\section*{Width scaling of a magnetoelectric spin-orbit readout}

\subsection*{Problem}

The readout stage of a magnetoelectric spin-orbit gate converts the direction of a magnet into a charge current. The magnet injects a spin current $I_s$ uniformly through a square junction of side $w$ into a conversion layer that occupies $0\le x\le w$, $0\le y\le w$, $0\le z\le t$. The spin enters at $z=0$, flows along $z$ and is polarised parallel to the $y$ axis. Spin currents and spin densities are expressed in charge units, that is, angular momentum is multiplied by $2e/\hbar$ with $e>0$. Reversing the magnet reverses the sign of $I_s$. Two equipotential contacts cover the faces $x=0$ and $x=w$.

Use the following premises.
\begin{enumerate}
\item Transport is steady and linear. No spin is lost through the side faces or the contacts, so the spin density $s$ and the spin current density $j_s$ depend on $z$ alone. They obey
\begin{equation}
j_s=-D\,\frac{ds}{dz},\qquad \frac{dj_s}{dz}=-\frac{s}{\tau},
\label{eq:transport}
\end{equation}
with diffusion constant $D$, spin relaxation time $\tau$ and spin diffusion length $\lambda=\sqrt{D\tau}$. The far face blocks spin: $j_s(t)=0$.
\item The inverse spin Hall effect in the bulk and the inverse Rashba--Edelstein effect at the interface give a charge current density $j_x$ and a sheet current $K_x$ (current per unit width),
\begin{equation}
j_x(z)=\frac{E_x}{\rho}+\theta_{\mathrm{SH}}\,j_s(z),\qquad K_x=\lambda_{\mathrm{IREE}}\,j_{s0}.
\label{eq:conversion}
\end{equation}
Here $E_x$ is the electric field, $\rho$ the resistivity and $j_{s0}$ the injected spin current density. The $x$ axis points along the bulk-converted current for $I_s>0$, so that $\theta_{\mathrm{SH}}>0$. The length $\lambda_{\mathrm{IREE}}$ is positive if the interface current has the same direction.
\item The two conversions are additive: the spin current is taken as continuous across the interface, so that $j_s(0)=j_{s0}$ drives the bulk as well. The calculation is of first order in $\theta_{\mathrm{SH}}$ and $\lambda_{\mathrm{IREE}}$, so the charge current does not act back on the spin.
\item Charge enters and leaves through the two contacts alone. Neither the magnet nor the interface adds an ohmic path between them.
\end{enumerate}

The data are $w=30$~nm, $t=4$~nm and $I_s=100~\mu\mathrm{A}$. The layer is a model of a $\beta$-W film with the assumed parameters $\theta_{\mathrm{SH}}=0.3$, $\lambda=1.5$~nm and $\rho=2000~\Omega\,\mathrm{nm}$. It converts in the bulk, with $\lambda_{\mathrm{IREE}}=0$ unless stated otherwise. All numerical results belong to this model.

\begin{enumerate}
\item[(a)] Find the profile $j_s(z)$.
\item[(b)] Derive the short-circuit current $I_c$ and the open-circuit voltage $V_{\mathrm{oc}}$, keeping both conversion terms.
\item[(c)] Evaluate $I_c$, $I_c/I_s$ and $V_{\mathrm{oc}}$. Find $I_c$ again when an interface with an assumed $\lambda_{\mathrm{IREE}}=0.1$~nm is added.
\item[(d)] For bulk conversion, repeat the calculation for $w=60$, $15$ and $10$~nm at fixed $I_s$. Compare with scaling at fixed $j_{s0}$.
\item[(e)] Let the source deliver at most $I_{\max}=100~\mu\mathrm{A}$, and let the junction tolerate at most an assumed $j_{\max}=0.5~\mu\mathrm{A/nm^2}$. Which width gives the largest $I_c$, and how large is it?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Spin current profile.}
Uniform injection over the area $w^2$ gives
\begin{equation}
j_{s0}=\frac{I_s}{w^2}.
\label{eq:density}
\end{equation}
Differentiate the second relation of Eq.~\eqref{eq:transport} and eliminate $ds/dz$ with the first:
\begin{equation}
\frac{d^2j_s}{dz^2}=-\frac{1}{\tau}\frac{ds}{dz}=\frac{j_s}{D\tau}=\frac{j_s}{\lambda^2}.
\end{equation}
The general solution is $A\sinh[(t-z)/\lambda]+B\cosh[(t-z)/\lambda]$. The blocking face requires $B=0$, and $j_s(0)=j_{s0}$ fixes $A=j_{s0}/\sinh(t/\lambda)$. Hence
\begin{equation}
j_s(z)=j_{s0}\,\frac{\sinh[(t-z)/\lambda]}{\sinh(t/\lambda)}.
\label{eq:profile}
\end{equation}

\paragraph{(b) Output current and voltage.}
The converted currents point along $x$ and do not depend on $x$, so they have no divergence. The electric potential $\phi$ therefore obeys Laplace's equation. With two equipotential contacts and no charge flow through the other faces, it is linear in $x$. Writing $U=\phi(w)-\phi(0)$ gives $E_x=-U/w$.

The current along $+x$ through a cross-section of width $w$ follows from Eq.~\eqref{eq:conversion}:
\begin{equation}
I(U)=w\left[K_x+\int_0^t j_x\,dz\right]
=w\left[\lambda_{\mathrm{IREE}}\,j_{s0}+\theta_{\mathrm{SH}}\int_0^t j_s\,dz\right]-\frac{t}{\rho}\,U.
\label{eq:current}
\end{equation}
The integral of Eq.~\eqref{eq:profile} is
\begin{equation}
\int_0^t j_s\,dz=j_{s0}\,\lambda\,\frac{\cosh(t/\lambda)-1}{\sinh(t/\lambda)}
=j_{s0}\,\lambda\tanh\frac{t}{2\lambda},
\end{equation}
where the last step uses $\cosh 2u-1=2\sinh^2u$ and $\sinh 2u=2\sinh u\cosh u$ with $u=t/(2\lambda)$. A short circuit means $U=0$. Inserting Eq.~\eqref{eq:density} into Eq.~\eqref{eq:current} then gives
\begin{equation}
\boxed{I_c=\frac{I_s}{w}\left[\lambda_{\mathrm{IREE}}+\theta_{\mathrm{SH}}\,\lambda\tanh\frac{t}{2\lambda}\right]\equiv I_s\,\frac{\lambda_{\mathrm{eff}}}{w}}
\label{eq:result}
\end{equation}
under premises 1 to 4. The bracket $\lambda_{\mathrm{eff}}$ is a length that does not depend on $w$, so $I_c/I_s$ is dimensionless.

For $t\gg\lambda$ the bulk term tends to $\theta_{\mathrm{SH}}\lambda$. For $t\ll\lambda$ it tends to $\theta_{\mathrm{SH}}t/2$, because the profile becomes a straight line from $j_{s0}$ to zero, with mean $j_{s0}/2$.

Equation~\eqref{eq:current} now reads $I=I_c-U/R$, where $R=\rho/t$ is the resistance of the square layer. An open circuit means $I=0$, so
\begin{equation}
V_{\mathrm{oc}}=RI_c=\frac{\rho}{t}\,\frac{\lambda_{\mathrm{eff}}}{w}\,I_s.
\label{eq:voltage}
\end{equation}

\paragraph{(c) Numerical values.}
The thickness enters through
\begin{equation}
\frac{t}{2\lambda}=\frac{4~\mathrm{nm}}{2\times 1.5~\mathrm{nm}}=1.33,\qquad
\tanh\frac{t}{2\lambda}=0.870.
\end{equation}
The layer thus delivers 87.0\,\% of the current that an infinitely thick layer would give. With $\lambda_{\mathrm{IREE}}=0$,
\begin{equation}
\lambda_{\mathrm{eff}}=0.3\times 1.5~\mathrm{nm}\times 0.870=0.392~\mathrm{nm},
\end{equation}
and Eq.~\eqref{eq:result} gives
\begin{equation}
I_c=100~\mu\mathrm{A}\times\frac{0.392~\mathrm{nm}}{30~\mathrm{nm}}=1.31~\mu\mathrm{A},
\qquad \frac{I_c}{I_s}=1.31\,\%.
\end{equation}
The resistance and the open-circuit voltage are
\begin{equation}
R=\frac{2000~\Omega\,\mathrm{nm}}{4~\mathrm{nm}}=500~\Omega,\qquad
V_{\mathrm{oc}}=500~\Omega\times 1.305~\mu\mathrm{A}=0.653~\mathrm{mV}.
\end{equation}
Both outputs change sign with $I_s$, so the two states of the magnet are separated by $2V_{\mathrm{oc}}=1.31$~mV.

The added interface raises $\lambda_{\mathrm{eff}}$ to $0.492$~nm and contributes
\begin{equation}
\Delta I_c=100~\mu\mathrm{A}\times\frac{0.1~\mathrm{nm}}{30~\mathrm{nm}}=0.333~\mu\mathrm{A},
\end{equation}
for a total of $I_c=1.64~\mu\mathrm{A}$. Both terms of Eq.~\eqref{eq:result} carry the same factor $1/w$, so the interface share of 20.3\,\% is independent of the width.

\paragraph{(d) Width scaling.}
At fixed $I_s$ the injected density grows as $1/w^2$, while the width of the cross-section that collects the charge current shrinks as $w$. Their product gives $I_c\propto 1/w$. Since $R$ does not depend on $w$, Eq.~\eqref{eq:voltage} gives $V_{\mathrm{oc}}\propto 1/w$ too. At fixed density, Eqs.~\eqref{eq:density} and \eqref{eq:result} give instead
\begin{equation}
I_c=\lambda_{\mathrm{eff}}\,j_{s0}\,w\propto w.
\label{eq:fixedj}
\end{equation}
In the table, $\lambda_{\mathrm{eff}}=0.392$~nm. The three middle columns hold $I_s$ at $100~\mu\mathrm{A}$, and the last column holds $j_{s0}$ at $0.111~\mu\mathrm{A/nm^2}$, its value in part (c).

\begin{center}
\begin{tabular}{c|ccc|c}
 & \multicolumn{3}{c|}{fixed $I_s$} & fixed $j_{s0}$\\
$w$ (nm) & $j_{s0}$ ($\mu\mathrm{A/nm^2}$) & $I_c$ ($\mu\mathrm{A}$) & $V_{\mathrm{oc}}$ (mV) & $I_c$ ($\mu\mathrm{A}$)\\
\hline
60 & 0.0278 & 0.653 & 0.326 & 2.61\\
30 & 0.111 & 1.31 & 0.653 & 1.31\\
15 & 0.444 & 2.61 & 1.31 & 0.653\\
10 & 1 & 3.92 & 1.96 & 0.435\\
\end{tabular}
\end{center}

Halving the width at fixed $I_s$ doubles the output and quadruples the injected density. Halving it at fixed $j_{s0}$ halves the output.

\paragraph{(e) Best width under both limits.}
The largest permitted spin current is the smaller of $I_{\max}$ and $j_{\max}w^2$. By Eq.~\eqref{eq:result} the largest output at a given width is
\begin{equation}
I_c(w)=\lambda_{\mathrm{eff}}\,\min\!\left(\frac{I_{\max}}{w},\;j_{\max}\,w\right).
\end{equation}
The first argument falls with $w$ and the second rises, so the maximum lies where they are equal:
\begin{equation}
w^{*}=\sqrt{\frac{I_{\max}}{j_{\max}}}
=\sqrt{\frac{100~\mu\mathrm{A}}{0.5~\mu\mathrm{A/nm^2}}}=14.1~\mathrm{nm}.
\end{equation}
For bulk conversion the output at this width is
\begin{equation}
I_c^{*}=\lambda_{\mathrm{eff}}\sqrt{I_{\max}\,j_{\max}}
=0.3915~\mathrm{nm}\times 7.071~\mu\mathrm{A/nm}=2.77~\mu\mathrm{A},
\end{equation}
which is 2.12 times the value at $w=30$~nm and corresponds to $V_{\mathrm{oc}}=1.38$~mV. The $1/w$ law applies for $w\ge w^{*}$. For $w<w^{*}$ the density limit sets the spin current, and the output falls in proportion to $w$ according to Eq.~\eqref{eq:fixedj}.

Taking the smaller of the two limits is shown in the figure, which plots $I_c$ against $w$ on logarithmic axes for bulk conversion with $\lambda_{\mathrm{eff}}=0.392$~nm. The source limit $I_{\max}=100~\mu\mathrm{A}$ gives the line that falls as $1/w$, and the density limit $j_{\max}=0.5~\mu\mathrm{A/nm^2}$ gives the line that rises as $w$. The largest permitted output follows the lower of the two and peaks where they cross, at $w^{*}=14.1$~nm and $I_c^{*}=2.77~\mu\mathrm{A}$.

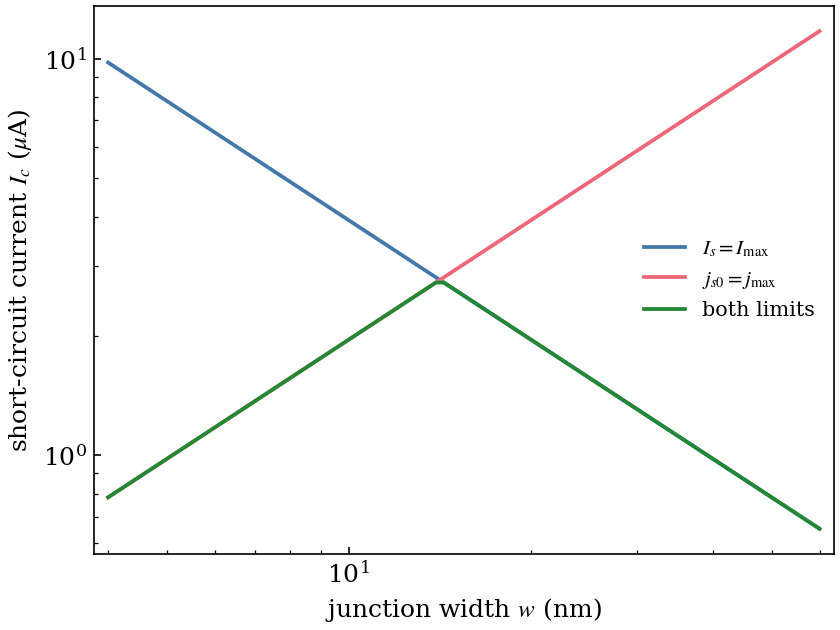

